\section*{Entropy of the fully ordered quasi-chemical liquid and the choice of coordination numbers}

\subsection*{Statement}

A binary liquid holds one mole of atoms A and B in all, with mole fractions $x_A=1-x$ and $x_B=x$, where $0<x<1$. Each atom A takes part in $Z_A$ nearest-neighbour pairs and each atom B in $Z_B$ pairs; both coordination numbers are positive constants. Define
\begin{equation}
h(u)=-u\ln u-(1-u)\ln(1-u),\qquad h(0)=h(1)=0 .
\label{h}
\end{equation}
At the composition where $Z_Ax_A=Z_Bx_B$, the configurational entropy in the limit of complete A--B ordering is
\begin{equation}
\frac{S_\infty}{R}=-(x_A\ln x_A+x_B\ln x_B)-Z_Ax_A\ln 2 = h(x)-Z_Bx\ln 2 .
\label{main}
\end{equation}
If complete ordering is placed at $x=x_o$ and its entropy is required to vanish, both coordination numbers are fixed:
\begin{equation}
Z_B=\frac{h(x_o)}{x_o\ln 2},\qquad Z_A=\frac{h(x_o)}{(1-x_o)\ln 2}.
\label{choice}
\end{equation}
For MgO--SiO$_2$ with complete ordering at $x(\mathrm{SiO_2})=1/3$, this gives $Z_{\mathrm{Si}}=2.7549$ and $Z_{\mathrm{Mg}}=1.3774$.

\subsection*{Premises and conventions}

Let $n_{ij}$ be the moles of $i$--$j$ pairs per mole of atoms. Counting the pair ends on each kind of atom gives
\begin{equation}
Z_Ax_A=2n_{AA}+n_{AB},\qquad Z_Bx_B=2n_{BB}+n_{AB}.
\label{balance}
\end{equation}
The total is $n_p=(Z_Ax_A+Z_Bx_B)/2$. The pair fractions are $X_{ij}=n_{ij}/n_p$, and the coordination-equivalent fractions are $Y_i=Z_ix_i/(2n_p)$. The model takes the configurational entropy as
\begin{equation}
\begin{aligned}
\frac{S}{R}={}&h(x)-n_{AA}\ln\frac{X_{AA}}{Y_A^2}
-n_{BB}\ln\frac{X_{BB}}{Y_B^2}\\
&-n_{AB}\ln\frac{X_{AB}}{2Y_AY_B}.
\end{aligned}
\label{S}
\end{equation}
For randomly distributed pairs, $X_{AA}=Y_A^2$, $X_{BB}=Y_B^2$ and $X_{AB}=2Y_AY_B$, so the three logarithms vanish and the ideal entropy of mixing remains.

Let $\Delta g$ be the molar Gibbs energy change of the exchange
\begin{equation}
(\mathrm{A{-}A})+(\mathrm{B{-}B})\longrightarrow 2(\mathrm{A{-}B}).
\end{equation}
It does not depend on $n_{AB}$. With $g_A$ and $g_B$ the molar Gibbs energies of the pure liquids,
\begin{equation}
G=x_Ag_A+x_Bg_B+\tfrac12 n_{AB}\Delta g-TS .
\label{G}
\end{equation}
Complete ordering means $\Delta g/(RT)\to-\infty$ at $T>0$.

\subsection*{Problem 1. Pair equilibrium}

Show that at fixed $T$ and $x$ the Gibbs energy is lowest when
\begin{equation}
\frac{X_{AB}^2}{X_{AA}X_{BB}}=4\exp\left(-\frac{\Delta g}{RT}\right).
\label{eq}
\end{equation}

\paragraph{Solution.}
By \eqref{balance}, a change $dn_{AB}$ entails $dn_{AA}=dn_{BB}=-dn_{AB}/2$, while $n_p$, $Y_A$ and $Y_B$ stay fixed. The derivatives of the logarithms in \eqref{S} contribute $\sum n_{ij}\,d\ln n_{ij}=\sum dn_{ij}=0$. The prefactors contribute the rest, in which the $Y_i$ cancel:
\begin{equation}
\frac{1}{R}\frac{\partial S}{\partial n_{AB}}
=-\frac12\ln\frac{X_{AB}^2}{4X_{AA}X_{BB}} .
\end{equation}
Hence
\begin{equation}
\frac{\partial G}{\partial n_{AB}}=\frac{\Delta g}{2}
+\frac{RT}{2}\ln\frac{X_{AB}^2}{4X_{AA}X_{BB}} .
\end{equation}
As $n_{AB}$ grows, $X_{AB}$ rises and both other fractions fall, so this derivative increases. It runs from $-\infty$ at $n_{AB}=0$ to $+\infty$ where the first of $n_{AA}$, $n_{BB}$ reaches zero. It therefore has one zero, which is the minimum of $G$ and gives \eqref{eq}.

\subsection*{Problem 2. Entropy at equal coordination-equivalent fractions}

Let $Y_A=Y_B=1/2$ and write $X=X_{AB}$. Show that
\begin{equation}
\frac{S}{R}=h(x)-Z_Bx\,[\ln2-h(X)],
\label{half}
\end{equation}
and that the equilibrium value of $X$ is
\begin{equation}
X=\frac{1}{1+\exp[\Delta g/(2RT)]} .
\label{X}
\end{equation}

\paragraph{Solution.}
Equal fractions mean $Z_Ax_A=Z_Bx_B$, hence $n_p=Z_Bx$. The balances \eqref{balance} give $X_{AA}=X_{BB}=(1-X)/2$. The arguments of the logarithms in \eqref{S} become $2(1-X)$ for the two like pairs and $2X$ for the unlike pair. Therefore
\begin{equation}
\frac{S}{R}=h(x)-Z_Bx\,[(1-X)\ln 2(1-X)+X\ln 2X],
\end{equation}
and separating $\ln2$ yields \eqref{half}. Equation \eqref{eq} now reads $4X^2/(1-X)^2=4\exp[-\Delta g/(RT)]$. Its positive root is $X/(1-X)=\exp[-\Delta g/(2RT)]$, which is \eqref{X}.

\subsection*{Problem 3. The limit of complete ordering}

Derive \eqref{main}. Show that it is the greatest lower bound of $S/R$ over all finite $\Delta g/(RT)$ at this composition. For $Z_A=Z_B=Z$, find the values of $Z$ that make it negative.

\paragraph{Solution.}
For $\Delta g/(RT)\to-\infty$ the exponential in \eqref{X} tends to zero and $X\to1$. Since $u\ln u\to0$ as $u\to0$, also $h(X)\to0$, and \eqref{half} becomes \eqref{main}.

For finite $\Delta g/(RT)$, $0<X<1$ and $h(X)>0$, so $S>S_\infty$. The limit is approached arbitrarily closely, which makes it the greatest lower bound.

With equal coordination numbers, $Z_Ax_A=Z_Bx_B$ requires $x=1/2$. Then $h(1/2)=\ln2$ and
\begin{equation}
\frac{S_\infty}{R}=\left(1-\frac Z2\right)\ln2 .
\label{equalZ}
\end{equation}
This vanishes at $Z=2$ and is negative for $Z>2$. A negative value cannot come from counting: at least one arrangement exists, and the logarithm of a number not below 1 is not negative.

\subsection*{Problem 4. Why $Z=2$ gives zero}

A linear chain of $N$ sites begins with A and ends with B. It contains $N_A=(1-x)N$ atoms A and $N_B=xN$ atoms B, arranged in $k$ runs of each kind. Show that for $N\to\infty$ at fixed $\kappa=k/N$, with $0<\kappa<\min(x,1-x)$, the logarithm of the number of arrangements per site equals \eqref{S} with $Z_A=Z_B=2$.

\paragraph{Solution.}
The $N_A$ atoms A are cut into $k$ non-empty runs by choosing $k-1$ of their $N_A-1$ gaps, and the atoms B likewise. The number of arrangements is
\begin{equation}
W=\binom{N_A-1}{k-1}\binom{N_B-1}{k-1}.
\label{W}
\end{equation}
Stirling's formula gives
\begin{equation}
\begin{aligned}
\lim_{N\to\infty}\frac{\ln W}{N}={}&(1-x)\ln(1-x)+x\ln x-2\kappa\ln\kappa\\
&-(1-x-\kappa)\ln(1-x-\kappa)\\
&-(x-\kappa)\ln(x-\kappa).
\end{aligned}
\label{chain}
\end{equation}
The chain has $2k-1$ unlike pairs, so $n_{AB}\to2\kappa$. With $Z_A=Z_B=2$ one has $n_p=1$, $Y_A=1-x$, $Y_B=x$, $n_{AA}=1-x-\kappa$ and $n_{BB}=x-\kappa$. Insert these in \eqref{S}. The coefficient of $\ln x$ is $-x+2(x-\kappa)+2\kappa=x$, and that of $\ln(1-x)$ is $1-x$ in the same way. The remaining terms are those of \eqref{chain}, so the two expressions agree.

For complete ordering, $N_A=N_B=k$ and \eqref{W} gives $W=1$: the alternating chain. Its entropy is zero, as \eqref{equalZ} gives for $Z=2$.

\subsection*{Problem 5. Coordination numbers from zero entropy}

Complete ordering is to occur at a chosen composition $x_o$ with $S_\infty=0$. Derive \eqref{choice}, and find the entropy at $x_o$ for any degree of ordering.

\paragraph{Solution.}
All pairs can be A--B pairs if $n_{AA}=n_{BB}=0$ in \eqref{balance}, that is, if
\begin{equation}
Z_A(1-x_o)=Z_Bx_o .
\label{ratio}
\end{equation}
This fixes the ratio of the coordination numbers. Setting \eqref{main} to zero fixes their size, $Z_Bx_o\ln2=h(x_o)$, and \eqref{ratio} then supplies $Z_A$. The result is \eqref{choice}. Inserting it in \eqref{half} gives
\begin{equation}
\frac{S}{R}=\frac{h(x_o)\,h(X)}{\ln2}\ge0 .
\label{product}
\end{equation}
At $x_o$ the entropy is thus non-negative for every $X$ between 0 and 1. Larger coordination numbers in the same ratio make $S_\infty$ negative, because \eqref{main} decreases with $Z_B$. For $x_o=1/2$, \eqref{choice} returns $Z_A=Z_B=2$.

\subsection*{Problem 6. Application to MgO--SiO$_2$}

In a model MgO--SiO$_2$ liquid, A is Mg and B is Si. The pairs are cation--cation pairs, and oxygen adds no configurations of its own. Complete ordering is placed at the composition Mg$_2$SiO$_4$.

(a) Find the coordination numbers that give zero entropy there.

(b) Compare them with the assumed choice $Z'_{\mathrm{Si}}=4$ in the same ratio, both for complete ordering and for an assumed exchange energy $\Delta g=-6\,RT$.

(c) Find the value of $\Delta g/(RT)$ below which the assumed choice gives a negative entropy at this composition.

\paragraph{Solution.}
(a) One formula unit Mg$_2$SiO$_4$ contains two MgO and one SiO$_2$, so $x_o=1/3$. Each oxide unit carries one cation, so entropies per mole of cations are also entropies per mole of oxide units. Here
\begin{equation}
h(1/3)=\ln3-\tfrac23\ln2=0.6365,
\end{equation}
and \eqref{choice} gives
\begin{equation}
\begin{aligned}
Z_{\mathrm{Si}}&=\frac{3h(1/3)}{\ln2}=\frac{3\ln3}{\ln2}-2=2.7549,\\
Z_{\mathrm{Mg}}&=\frac{Z_{\mathrm{Si}}}{2}=1.3774.
\end{aligned}
\end{equation}
Neither value is an integer, so neither can be a neighbour count shared by all cations of its kind. They are parameters set by the condition $S_\infty=0$.

(b) The ratio \eqref{ratio} gives $Z'_{\mathrm{Mg}}=Z'_{\mathrm{Si}}/2=2.00$. For complete ordering, \eqref{main} yields
\begin{equation}
S'_\infty=R\left[h(1/3)-\tfrac13Z'_{\mathrm{Si}}\ln2\right]
=-2.39\ \mathrm{J\,mol^{-1}\,K^{-1}},
\end{equation}
whereas the coordination numbers of part (a) give zero.

At the assumed exchange energy, \eqref{X} gives $X=0.9526$ for both choices, since it does not contain the coordination numbers. The choice of part (a) then has, by \eqref{product}, the entropy $1.46$ J\,mol$^{-1}$\,K$^{-1}$. The assumed choice has, by \eqref{half}, $-0.276$ J\,mol$^{-1}$\,K$^{-1}$, which is negative although the ordering is incomplete.

(c) Setting \eqref{half} to zero gives a condition on the threshold fraction $X_c>1/2$:
\begin{equation}
h(X_c)=\ln2-\frac{3h(1/3)}{Z'_{\mathrm{Si}}} .
\end{equation}
Its solution is $X_c=0.9440$. By \eqref{X}, the corresponding exchange energy is
\begin{equation}
\frac{\Delta g_c}{RT}=-2\ln\frac{X_c}{1-X_c}=-5.65 .
\end{equation}
Lowering $\Delta g/(RT)$ further raises $X$, and $h(X)$ decreases for $X>1/2$. The assumed choice therefore gives a negative entropy at this composition for every $\Delta g/(RT)$ below the threshold, while the choice of part (a) keeps the entropy positive for every finite $\Delta g/(RT)$.

The choice of part (a), $Z_{\mathrm{Si}}=2.7549$, is compared with the assumed choice, $Z'_{\mathrm{Si}}=4$, in a plot of the entropy against $-\Delta g/(RT)$ at the fixed composition $x=1/3$. Both curves start from the same ideal entropy of mixing at $\Delta g=0$ and fall as ordering grows. The first approaches zero from above, whereas the second crosses zero at $-\Delta g/(RT)=5.65$ and stays negative beyond it.

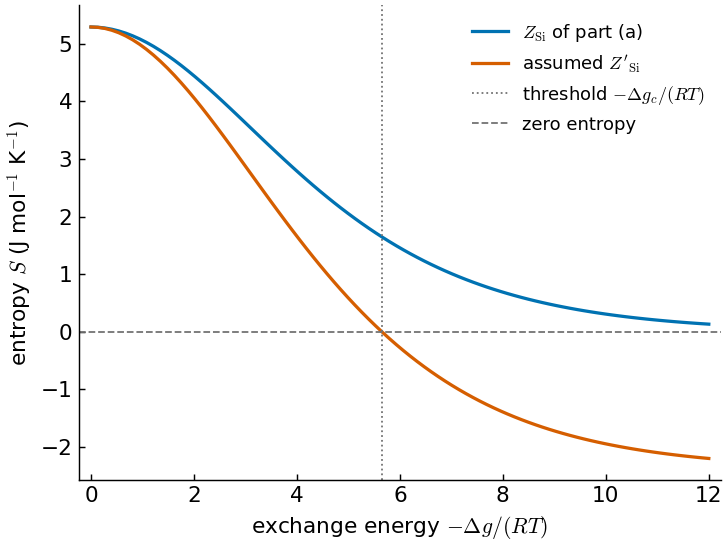

